Dear Marta,

Your three readings determine the two parameters of the Holstein model for the excess electron in our model memory oxide, and leave one consistency check. The parameters are the half-width $D$ of the undistorted band and the lattice relaxation energy $E_p$. The readings were made for this exercise and rounded as data are:

| Reading | Value (eV) | Standard uncertainty (eV) |
|---|---|---|
| $A$: onset of excitation out of the polaron, lattice frozen | 0.470 | 0.005 |
| $B$: energy to free the electron, lattice relaxed before and after | 0.027 | 0.003 |
| $C$: upper end of the frozen-lattice excitation spectrum | 1.66 | 0.02 |

I take the uncertainties as independent and as including the rounding.

**Premises and conventions**

There is one electron at zero temperature. The lattice is a Bethe lattice with $Z\to\infty$ neighbours per site and hopping amplitude of magnitude $D/(2\sqrt Z)$, the limit in which dynamical mean-field theory applies. The phonon energy obeys $\hbar\omega_0/D\to0$, so the lattice is classical and its kinetic energy drops out. Electronic energies are measured from the band centre.

A distortion that lowers one site's level by $\Delta$ costs the elastic energy $\Delta^2/(4E_p)$. Without hopping the total would be $\Delta^2/(4E_p)-\Delta$, with minimum $-E_p$ at $\Delta=2E_p$; this fixes the meaning of $E_p$. I compare two states: a free electron at the band bottom, with energy $-D$ and no distortion, and an electron bound to one distorted site.

**The bound level**

Let $G_0(\omega)$ be the local Green's function of the undistorted lattice. Each of the $Z$ neighbours contributes $D^2G_0/(4Z)$ to the hybridisation, so

$$\frac{1}{G_0}=\omega-\frac{D^2}{4}G_0 .$$

Its solution has a semicircular density of states between $-D$ and $D$. Lowering one site by $\Delta$ changes the Green's function there to $G=1/(1/G_0+\Delta)$. A bound level $\varepsilon$ is a pole of $G$, hence $G_0(\varepsilon)=-1/\Delta$. Inserting this into the equation for $G_0$ gives

$$\varepsilon=-\Delta-\frac{D^2}{4\Delta}.$$

Below the band $G_0$ runs from $0$ at $\omega\to-\infty$ to $-2/D$ at the band edge, so the level exists for $\Delta>D/2$.

**The relaxed polaron**

The total energy is

$$E(\Delta)=\frac{\Delta^2}{4E_p}-\Delta-\frac{D^2}{4\Delta}.$$

Setting $dE/d\Delta=0$ yields

$$E_p=\frac{2\Delta^3}{4\Delta^2-D^2}.$$

At such a point the second derivative is $(4\Delta^2-3D^2)/(4\Delta^3)$. A stable or metastable polaron therefore requires $\Delta>\sqrt3D/2$.

**What the readings measure**

With the lattice frozen, the electron is lifted from $\varepsilon$ to the continuum, which extends from $-D$ to $D$. Thus

$$A=-D-\varepsilon=\frac{(2\Delta-D)^2}{4\Delta},\qquad C=A+2D .$$

With the lattice relaxed at both ends, the energy needed is

$$B=-D-E(\Delta)=\frac{(2\Delta-D)(2\Delta-3D)}{8\Delta},$$

where $E_p$ has been eliminated by the stationarity condition. The difference $A-B$ is the elastic energy $\Delta^2/(4E_p)$.

**Inversion**

Define $r=B/A$ and $u=2\Delta/D$. The two expressions give

$$r=\frac{u-3}{2(u-1)},\qquad u=\frac{3-2r}{1-2r}.$$

As $u$ grows from $\sqrt3$ to infinity, $r$ grows from $-\sqrt3/2$ to $1/2$, so each $r$ in this range belongs to one polaron. Since $A=D(u-1)^2/(2u)$,

$$D=\frac{A}{2}(3-2r)(1-2r),\qquad \Delta=\frac{A}{4}(3-2r)^2,$$

and $E_p=\Delta^2/[4(A-B)]$ becomes

$$E_p=\frac{A(3-2r)^4}{64(1-r)} .$$

The coupling ratio $\lambda=E_p/D$ depends on $r$ alone:

$$\lambda=\frac{(3-2r)^3}{32(1-r)(1-2r)} .$$

Your readings give $r=$ 0.0574, inside the allowed range, and from it $D=$ 0.600 eV, $\Delta=$ 0.978 eV, $E_p=$ 0.540 eV and $\lambda=$ 0.900.

**How errors carry through**

I propagate the errors to first order. Differentiating $D=\frac{A}{2}(3-2r)(1-2r)$ with $r=B/A$ gives

$$\delta D=\left(\tfrac32-2r^2\right)\delta A-4(1-r)\,\delta B .$$

The logarithmic derivative of $E_p$ gives

$$\frac{\delta E_p}{E_p}=\frac{(3-4r^2)\,\delta A-(5-6r)\,\delta B}{(3-2r)(1-r)\,A}.$$

For $\lambda$, the error enters through $\delta r=(\delta B-r\,\delta A)/A$:

$$\frac{\delta\lambda}{\lambda}=\frac{3-4r^2}{(3-2r)(1-r)(1-2r)}\,\delta r .$$

Because $\delta A$ and $\delta B$ are independent, their contributions add in quadrature:

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $D$ (eV) | 0.600 | 0.014 |
| $E_p$ (eV) | 0.540 | 0.009 |
| $\lambda=E_p/D$ | 0.900 | 0.007 |

The errors of $D$ and $E_p$ are positively correlated. Throughout the allowed range of $r$, raising $A$ increases both parameters and raising $B$ decreases both. Part of the error therefore cancels in their ratio. Combining the tabulated uncertainties of $D$ and $E_p$ as if they were independent would assign $\lambda$ an uncertainty of 0.025, more than three times the correct one.

**The check with the third reading**

The inversion used $A$ and $B$; the model then requires $s=C-A-2D$ to vanish. The error of $D$ depends on that of $A$, so the two must be combined before squaring:

$$\sigma_s^2=\sigma_C^2+16(1-r^2)^2\sigma_A^2+64(1-r)^2\sigma_B^2 .$$

The result is $s=$ -0.010 eV with $\sigma_s=$ 0.036 eV. The deviation is smaller than one standard uncertainty, so the three readings are consistent with the model at that level.

**Where your electron sits**

The derivative of $\lambda$ is positive for $-\sqrt3/2<r<1/2$ and vanishes at the lower end. The two thresholds follow from the formula for $\lambda(r)$:

- At $r=-\sqrt3/2$, where $\Delta=\sqrt3D/2$, the metastable polaron first appears, at $\lambda=3\sqrt3/8=$ 0.650.
- At $r=0$, where $\Delta=3D/2$, the polaron and the free electron have equal energy, at $\lambda=27/32=$ 0.844.

Your $\lambda$ lies above the second threshold by more than five of its standard uncertainties. Of the two states compared, the self-trapped one is the lower, by the energy $B$ that you measured.

A level inflection at the first threshold gives way to a minimum that touches the free-electron energy at the second and lies below it for your readings. The curves show the polaron's total energy $E(\Delta)$ relative to the free electron's $-D$, in units of $D$, against $\Delta/D$. Along each curve $\lambda$ is fixed, at $3\sqrt3/8$, $27/32$ and your value of 0.900.

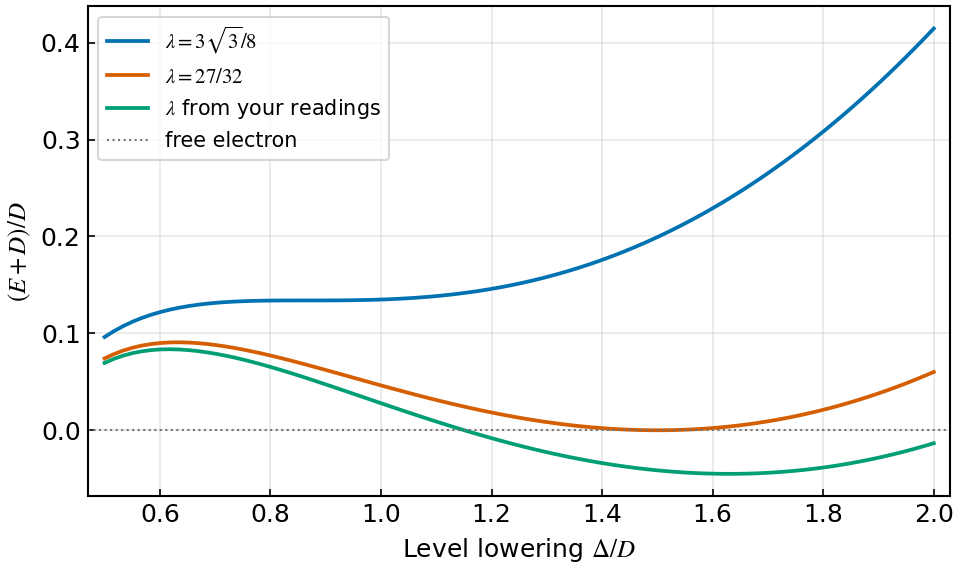

Yours,
Jonas